# Reading a contact barrier from a transfer curve

A Schottky-barrier transistor has metal contacts, so carriers must cross a barrier to enter its channel. The curves below are calculated for a ballistic channel resembling a silicon nanowire at 300 K, with tunnelling through the contacts treated in the WKB approximation. Each curve has a different drain bias $V_d$. Neither $V_d$ nor the barrier height is marked, but both can be recovered.

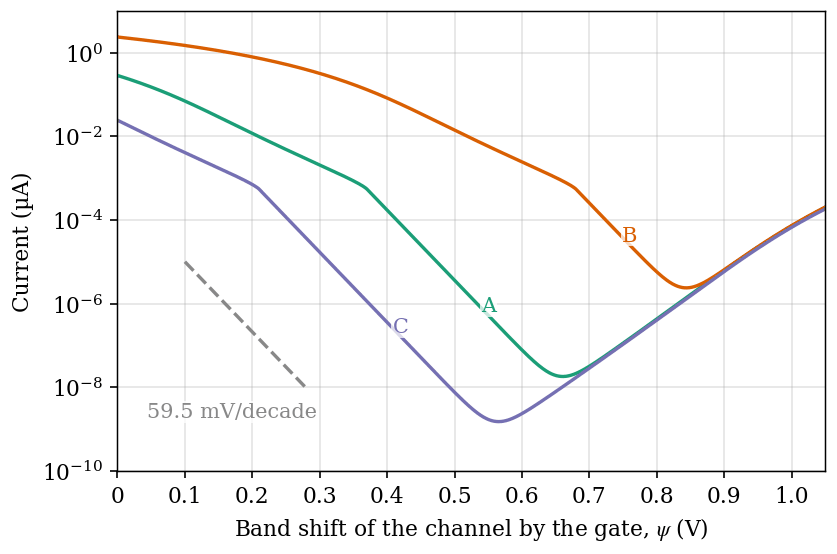

**1. Identify the carriers.** Holes from the drain carry the falling left branch; electrons from the source carry the rising right one. Use the left branch.

**2. Find the kink.** Follow a curve down from the left until it abruptly steepens. Below the kink it runs parallel to the grey dashed line, the thermionic slope: holes must climb a barrier in the channel that grows one to one with $\psi$. Above the kink, they mostly tunnel through the drain contact.

**3. Read across.** The kink marks flat band at the drain, where $\psi = V_d$. Drop a vertical from each kink to the axis and you have the three drain biases. B's should come out a little over three times C's.

**4. Read up.** All three kinks sit at the same height. At flat band there is nothing left to tunnel through, and the channel adds no extra hill, so only the contact's hole barrier $\phi_h$ limits the current:

$$I_{\text{kink}} \approx G V_t\, e^{-\phi_h/(qV_t)}$$

Here $q$ is the elementary charge, $V_t = 0.0259$ V the thermal voltage and $G = 155$ µA/V the conductance of the two spin-degenerate subbands, so $GV_t \approx 4.0$ µA. With about $6\times10^{-4}$ µA at the kink,

$$\phi_h \approx 0.0259 \ln\frac{4.0}{6\times10^{-4}}\ \text{eV} \approx 0.23\ \text{eV}.$$

**5. Check the tolerance.** Misreading the current by a factor of two shifts $\phi_h$ by only $0.0259\ln 2 \approx 0.018$ eV.

**6. Get the other barrier.** The two barriers add up to the band gap, 1.12 eV, so electrons face about 0.89 eV.

Timing: the calculation behind this took 0.1 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
